A model molecule scatters light and goes from its vibrational ground state to $v=1$. Its ground and excited electronic surfaces are parabolas with the same force constant $k$, displaced along the coordinate $Q$, so the gap between them is $\Delta_0+sQ$. The transition dipole is constant and level widths are neglected. The resonant term of the Raman amplitude is first summed over all vibrational levels of the excited surface, then compared with three shortcuts that hold the nuclei fixed:

- **Full, mean frequency:** average $1/(\Delta_0+sQ-\bar\omega)$ between the two vibrational states, where $\bar\omega$ is the mean of the absorbed and scattered frequencies.
- **Full, laser frequency:** the same average, with $\bar\omega$ replaced by the absorbed frequency $\omega_L$.
- **Derivative, mean frequency:** keep only the part of the first expression that is linear in $Q$.

The curves show the relative errors of these shortcuts, in no particular order.

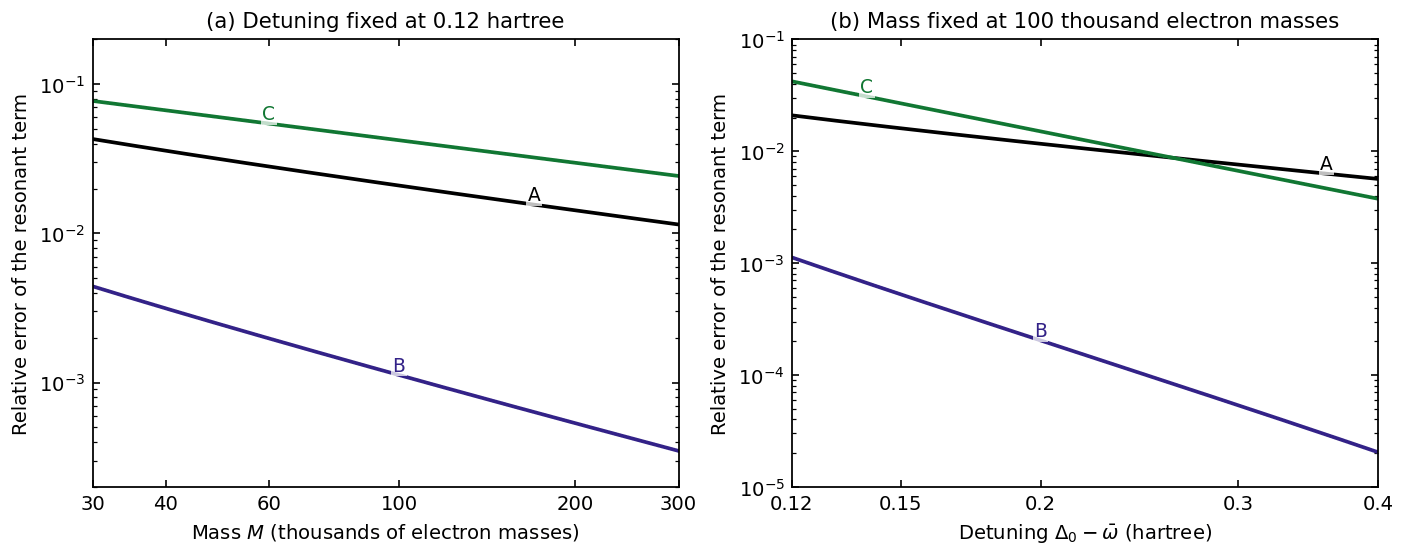

**Exercise**

1. Assign A, B and C to the three shortcuts.
2. Let $\lambda=s^2/2k$ be the energy released when the excited molecule relaxes from the ground-state geometry to its own minimum. Determine $\lambda$ from the figure.
3. The vibrating mass in panel (b) is tripled and both surfaces are kept. At what detuning do A and C now cross, and how large is their common error?

**Solution**

**1.** Write $d=\Delta_0-\bar\omega$, $\omega_v$ for the vibrational quantum and $q_0=(2M\omega_v)^{-1/2}$ in atomic units. The leading amplitude is proportional to $-sq_0/d^2$.

*Laser frequency.* Since $\omega_L=\bar\omega+\omega_v/2$, the detuning is too small by $\omega_v/2$. The amplitude varies as $d^{-2}$, which doubles the relative effect:

$$\epsilon_{\rm laser}\simeq\frac{\omega_v}{d}\propto M^{-1/2}d^{-1}.$$

*Derivative.* The quadratic term in $Q$ does not connect $v=0$ to $v=1$. The first loss is the cubic term, with $\langle1|Q^3|0\rangle=3q_0^3$:

$$\epsilon_{\rm deriv}\simeq\frac{3s^2q_0^2}{d^2}\propto M^{-1/2}d^{-2}.$$

*Full, mean frequency.* The mean frequency cancels the error of order $\omega_v/d$, and no power of $Q$ is dropped. What remains is of order $M^{-1}$.

Panel (a) spans one decade in mass. Only B falls by about a decade or more, so B is the full average at $\bar\omega$. The other two fall by roughly half a decade each, and mass alone cannot assign them.

Panel (b) can. The detuning grows by a factor of 3.3 from edge to edge. C falls from about 0.042 to 0.0038, a factor of 11, which is $3.3^2$. A falls by a factor of about 3.7, close to the first power. Thus C is the derivative and A is the laser-frequency choice.

**2.** Set the two leading errors equal:

$$d_\times=\frac{3s^2q_0^2}{\omega_v}=\frac{3s^2}{2M\omega_v^2}=\frac{3s^2}{2k}=3\lambda,$$

because $k=M\omega_v^2$. In panel (b) the crossing lies near 0.26 hartree, so $\lambda\approx0.26/3\approx0.087$ hartree. The model was built with 0.09; higher-order terms shift the crossing slightly.

A crossing of two error curves has therefore measured a property of the surfaces.

**3.** The mass has cancelled from $d_\times$. The crossing stays close to 0.26 hartree, while both errors shrink by $\sqrt3$. Their common value in panel (b) is just under 0.009, so the new one is about $0.009/1.73\approx0.005$.

Panel (a) supports this cancellation at another detuning. Follow the vertical gap between C and A from left to right: on a logarithmic axis it represents their ratio, which to leading order is $3\lambda/d$, without any mass. The gap changes little while both errors fall severalfold. Its slight widening comes mainly from higher-order terms in A, which fade as the nuclei get heavier.

The rule also sets priorities for a molecule of this kind. For detunings below $3\lambda$, dropping the higher powers of $Q$ costs more than using the laser frequency; above $3\lambda$, the order is reversed. Heavier nuclei make both errors smaller, but leave that boundary almost where it was.